# External luminescence yield with photon recycling

A photon emitted inside a strongly self-absorbing wafer can leave, can be lost, or can create a new electron–hole pair that gets another chance to emit. This guide derives the external yield and the carrier lifetime that follow, then evaluates both for an n-type InP wafer. At each **Predict** prompt, cover the lines below it and write down your own answer first.

## 1. Premises and conventions

All populations and rates are excesses over thermal equilibrium. The wafer is laterally unbounded and uniformly excited, so totals are taken per unit area and integrated over depth.

1. **Low injection.** The electron density equals the donor density $N_D$, and the hole density is dropped beside it. The radiative rate per hole is then $1/\tau_r = B N_D$, with $B$ the radiative coefficient.
2. **Uniform loss rates.** Nonradiative recombination has the rate $1/\tau_{nr}$ per hole at every depth. There is no separate surface recombination.
3. **Photon fates.** An internal photon has three possible fates:
   - it escapes through either face, with probability $P_e$;
   - it is reabsorbed and creates one pair, with probability $P_r$;
   - it is absorbed without creating a pair, with probability $P_a$.

   These exhaust the possibilities: $P_e+P_r+P_a=1$.
4. **No memory.** A pair created by reabsorption has the same recombination rates and emission spectrum as any other pair.
5. **Linearity.** The absorption coefficients do not depend on the excess hole density.

The external yield $Y$ is the number of photons leaving the wafer per pair created by the external excitation. Pairs created by recycled photons are not counted in the denominator.

**Predict.** With what probability $q$ does a pair recombine by emitting a photon?

Two independent channels compete with constant rates. The probability of one channel is its rate divided by the total rate:

$$q=\frac{1/\tau_r}{1/\tau_r+1/\tau_{nr}}=\frac{\tau_{nr}}{\tau_r+\tau_{nr}} .$$

This $q$ describes a single recombination event. Recycling does not enter it.

## 2. Following one pair through its generations

First let $P_e$ and $P_r$ have the same values in every generation. Section 3 replaces this condition by a weaker one. Take $qP_r<1$.

**Predict.** What is the probability that the original pair yields an external photon without any recycling? What is it with exactly one recycling event?

Without recycling, the pair must emit and the photon must escape, which gives $qP_e$. With one recycling event, the pair emits, the photon is reabsorbed, the new pair emits, and the new photon escapes. That sequence has probability

$$q\,P_r\,q\,P_e=(qP_r)\,qP_e .$$

Each further recycling event inserts one more factor $qP_r$. With exactly $k$ events the probability is $(qP_r)^k qP_e$. Different values of $k$ are mutually exclusive outcomes, so their probabilities add:

$$Y=qP_e\sum_{k=0}^{\infty}(qP_r)^k .$$

The ratio of this geometric series is below one, so it converges to

$$\boxed{Y=\frac{qP_e}{1-qP_r}}$$

The series also counts pairs. The chain reaches its $k$th recycled pair with probability $(qP_r)^k$. The mean number of pairs per original pair, with the original included, is therefore

$$M=\sum_{k=0}^{\infty}(qP_r)^k=\frac{1}{1-qP_r},$$

and the yield reads $Y=M\,qP_e$: the yield without recycling, multiplied by the mean number of attempts.

## 3. The same result from a steady balance

In a thick wafer, a photon born near a face has a different chance of escaping from one born deep inside. Let $p_e(z)$ and $p_r(z)$ be the probabilities for a photon born at depth $z$, and let $e(z)$ be the steady emission rate per volume. Define averages over the actual emission profile:

$$P_e=\frac{\int e(z)\,p_e(z)\,dz}{\int e(z)\,dz},\qquad
P_r=\frac{\int e(z)\,p_r(z)\,dz}{\int e(z)\,dz}.$$

Let $G$ be the external generation rate and $E=\int e(z)\,dz$ the internal emission rate, both per unit area.

**Predict.** Which two sources supply the pairs that recombine?

External excitation supplies $G$, and reabsorbed photons supply $P_rE$. Transport moves pairs about but changes neither total. In steady state, total recombination equals total supply. By premise 2, a fraction $q$ of the recombination is radiative at every depth, hence also in total:

$$E=q\,(G+P_rE).$$

Collecting the terms in $E$ gives

$$E=\frac{qG}{1-qP_r}.$$

Photons leave at the rate $P_eE$. Division by $G$ returns the boxed formula. The balance did not require equal probabilities in successive generations; it required averages over the steady emission profile.

### Where every pair ends

**Predict.** Besides escape, which two final outcomes does an excitation have, and what should the three probabilities add up to?

The mean number of nonradiative events per external pair is $M(1-q)$, and the mean number of photons lost without creating a pair is $MqP_a$. Each of these events ends a chain, as escape does. Their sum is

$$\frac{qP_e+qP_a+(1-q)}{1-qP_r}
=\frac{q(1-P_r)+1-q}{1-qP_r}=1 .$$

Every excitation is accounted for once.

## 4. What happens to the lifetime

Let $N(t)$ be the number of excess holes per unit area after the external generation is switched off. Set the photon flight time to zero, so that reabsorption returns a hole at the moment of emission.

**Predict.** Write the three terms of $dN/dt$ before reading on.

Radiative recombination removes $N/\tau_r$, nonradiative recombination removes $N/\tau_{nr}$, and reabsorption returns $P_rN/\tau_r$:

$$\frac{dN}{dt}=-\frac{N}{\tau_r}-\frac{N}{\tau_{nr}}+P_r\frac{N}{\tau_r}
=-N\left(\frac{1-P_r}{\tau_r}+\frac{1}{\tau_{nr}}\right).$$

Here $P_r$ is the average over the hole profile at time $t$. The bracket is the instantaneous logarithmic decay rate. If the shape of the profile stays fixed, the bracket is constant and the decay is exponential.

The first term in the bracket is the net radiative rate. It defines the lengthened radiative lifetime

$$\boxed{\tau_r^*=\frac{\tau_r}{1-P_r}}$$

**Predict.** Does the total lifetime $\tau$ grow by the same factor?

Let $\tau_0=q\tau_r$ be the total lifetime without recycling; it satisfies $1/\tau_0=1/\tau_r+1/\tau_{nr}$. Then

$$\frac1\tau=\frac1{\tau_0}-\frac{P_r}{\tau_r}
=\frac{1-qP_r}{\tau_0},
\qquad
\tau=\frac{\tau_0}{1-qP_r}=M\tau_0 .$$

The total lifetime grows by $M$. For $q<1$ and $0<P_r<1$ we have $qP_r<P_r$, so this factor is smaller than $1/(1-P_r)$. Recycling returns radiative losses and leaves the nonradiative rate unchanged.

The lifetime $\tau$ also has a steady-state meaning. With external generation on, $dN/dt=G-N/\tau=0$, so $\tau=N/G$. The yield can be written in terms of it:

$$Y=\frac{P_eN/\tau_r}{G}=P_e\frac{\tau}{\tau_r}.$$

The denominator contains the bare $\tau_r$, because every internal emission, including those later reabsorbed, is an opportunity to escape.

## 5. Reading the yield backwards

**Predict.** If $Y$, $P_e$ and $P_r$ are known, how do you obtain $q$?

Multiply the yield formula by its denominator, $Y-YqP_r=qP_e$, and solve:

$$q=\frac{Y}{P_e+YP_r}.$$

The sensitivity of $Y$ to $q$ at fixed $P_e$ and $P_r$ follows by differentiation:

$$\frac{dY}{dq}=\frac{P_e}{(1-qP_r)^2},
\qquad
\frac{q}{Y}\frac{dY}{dq}=\frac{1}{1-qP_r}=M .$$

To first order, a small relative change in $q$ appears in the external yield multiplied by $M$.

## 6. Escape from a thick wafer

To evaluate the result, we need $P_e$ and $P_r$. Take a plane-parallel wafer of thickness $d$ in air, with these further premises:

- The steady hole density is uniform in depth, maintained by a suitable distribution of the external generation.
- Emission is isotropic, and one absorption coefficient $\alpha=\alpha_b+\alpha_f$ represents the emission line. The interband part $\alpha_b$ creates one pair per absorbed photon; the free-carrier part $\alpha_f$ creates none.
- The refractive index $n$ is real. Inside the escape cone, each face transmits with probability $T$ and reflects specularly with probability $1-T$, independently of angle and polarisation. Outside the cone, reflection is total.

Let $\theta$ be the angle between the ray and the wafer normal, and $\mu=|\cos\theta|$. Solid angle is proportional to $d(\cos\theta)$, so isotropic emission makes $\mu$ uniform between 0 and 1. Snell's law puts the edge of the cone at $\sin\theta_c=1/n$, hence $\mu_c^2=1-1/n^2$.

**Predict.** What is the probability that a photon with direction $\mu$ reaches the first face?

Its perpendicular distance $x$ to the face ahead is uniform between 0 and $d$, and its path length is $x/\mu$. With $a=e^{-\alpha d/\mu}$, the survival probability for one full crossing,

$$s(\mu)=\frac1d\int_0^d e^{-\alpha x/\mu}\,dx=\frac{\mu}{\alpha d}\,(1-a).$$

At the face, the photon escapes with probability $T$. Otherwise it is reflected, and it reaches the opposite face with probability $a$. Summing over all arrivals gives the escape probability

$$sT\sum_{k=0}^{\infty}[(1-T)a]^k=\frac{sT}{1-(1-T)a}.$$

Averaging over directions, with no escape for $\mu<\mu_c$, yields

$$P_e=\int_{\mu_c}^{1}\frac{T\mu}{\alpha d}\,\frac{1-a}{1-(1-T)a}\,d\mu .$$

**Predict.** What remains when the wafer is many absorption lengths thick?

The last fraction in the integrand equals $1-Ta/[1-(1-T)a]$. Since $1-(1-T)a\ge T$, it lies between $1-a$ and 1. Also $a\le e^{-\alpha d}$. Replacing the fraction by 1 therefore changes $P_e$ by a relative amount of at most $e^{-\alpha d}$, and

$$P_e\simeq\frac{T}{\alpha d}\,\frac{1-\mu_c^2}{2}=\frac{T}{2\,\alpha d\,n^2}.$$

A photon that does not escape is eventually absorbed, because its survival probability falls exponentially with path length. A fraction $\alpha_b/\alpha$ of these absorptions creates pairs:

$$P_r=\frac{\alpha_b}{\alpha}(1-P_e),\qquad
P_a=\frac{\alpha_f}{\alpha}(1-P_e).$$

## 7. Numerical illustration: n-type InP

Consider a wafer at 300 K with thickness 0.35 mm and donor density 10¹⁷ cm⁻³. The compiled high-frequency dielectric constant of InP is 9.6 (Rakita 2019). The model assumes that $n^2$ in the emission line equals this value.

The remaining parameters are assumed:

- radiative coefficient $B$ = 10⁻¹⁰ cm³/s;
- nonradiative lifetime $\tau_{nr}$ = 1000 ns;
- interband absorption coefficient $\alpha_b$ = 1000 cm⁻¹;
- free-carrier absorption coefficient $\alpha_f$ = 1 cm⁻¹;
- face transmission $T$ = 0.7.

The bare radiative lifetime is $\tau_r=1/(BN_D)$ = 100 ns, which gives $q$ = 0.909. The optical thickness is $\alpha d$ = 35.0, so the thick-wafer formula for $P_e$ has a relative error of at most 6.1 × 10⁻¹⁶ within the model.

**Predict.** Will most excitations end as external photons, now that most internal photons are recycled? Use $q$ and the three-outcome budget to decide.

| Quantity | Model value |
|---|---:|
| Escape probability $P_e$ | 0.00104 |
| Recycling probability $P_r$ | 0.99796 |
| Yield without recycling, $qP_e$ | 9.46 × 10⁻⁴ |
| External yield $Y$ | 0.0102 |
| Fraction ending nonradiatively, $M(1-q)$ | 0.980 |
| Fraction ending in free-carrier absorption, $MqP_a$ | 0.00978 |
| Radiative lifetime factor $1/(1-P_r)$ | 491 |
| Lengthened radiative lifetime $\tau_r^*$ | 4.91 × 10⁴ ns |
| Total lifetime without recycling, $\tau_0$ | 90.9 ns |
| Total lifetime with recycling, $\tau$ | 980 ns |

Most excitations end nonradiatively. Recycling gives each excitation a mean of $M$ = 10.8 pairs, and each of those pairs again risks nonradiative recombination.

The step in Section 2 from $qP_e$ to $Y=M\,qP_e$ is plotted here against the nonradiative lifetime, with $\tau_r$ = 100 ns, $P_e$ = 0.00104 and $P_r$ = 0.99796 held fixed. The two yields nearly coincide when $\tau_{nr}$ is much shorter than $\tau_r$. Without recycling the yield levels off once $\tau_{nr}$ is well above $\tau_r$, whereas with recycling it keeps rising and levels off only beyond $\tau_r^*$.

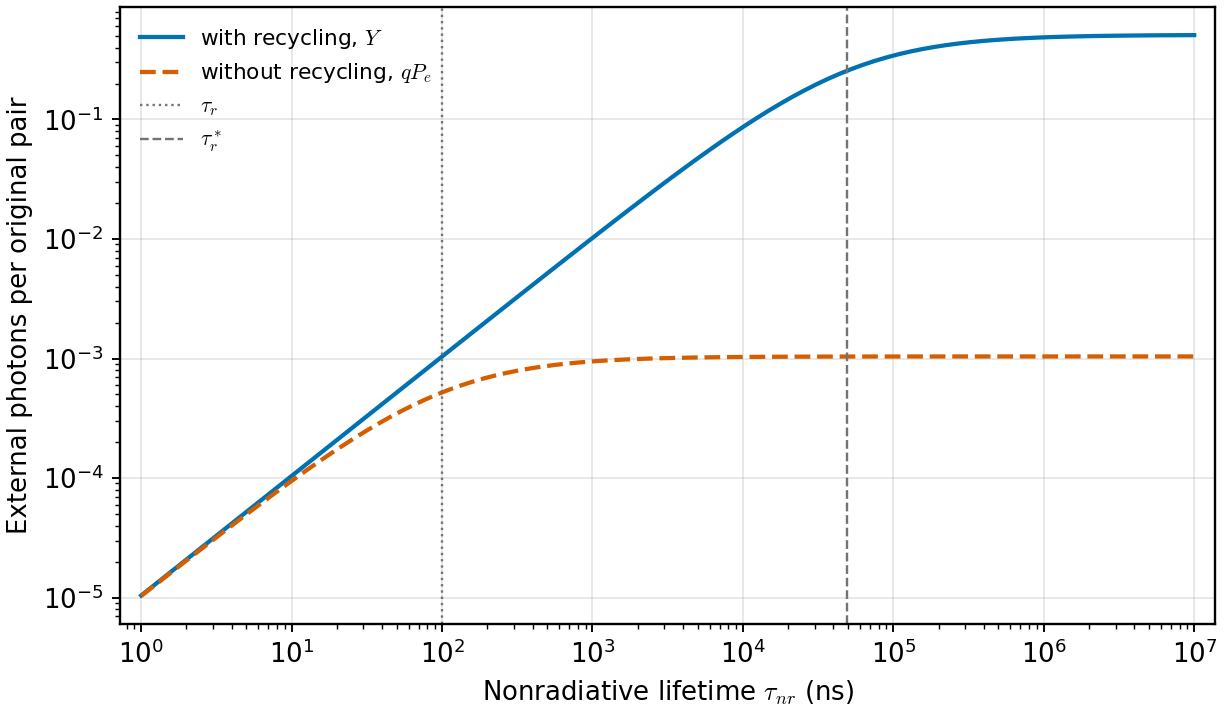

The same factor $M$ multiplies both the yield and the total lifetime. The radiative lifetime grows by the larger factor $1/(1-P_r)$. For this model wafer the external yield is 0.0102, and the lifetime $N/G$, which also sets the initial decay rate after switch-off, is 980 ns.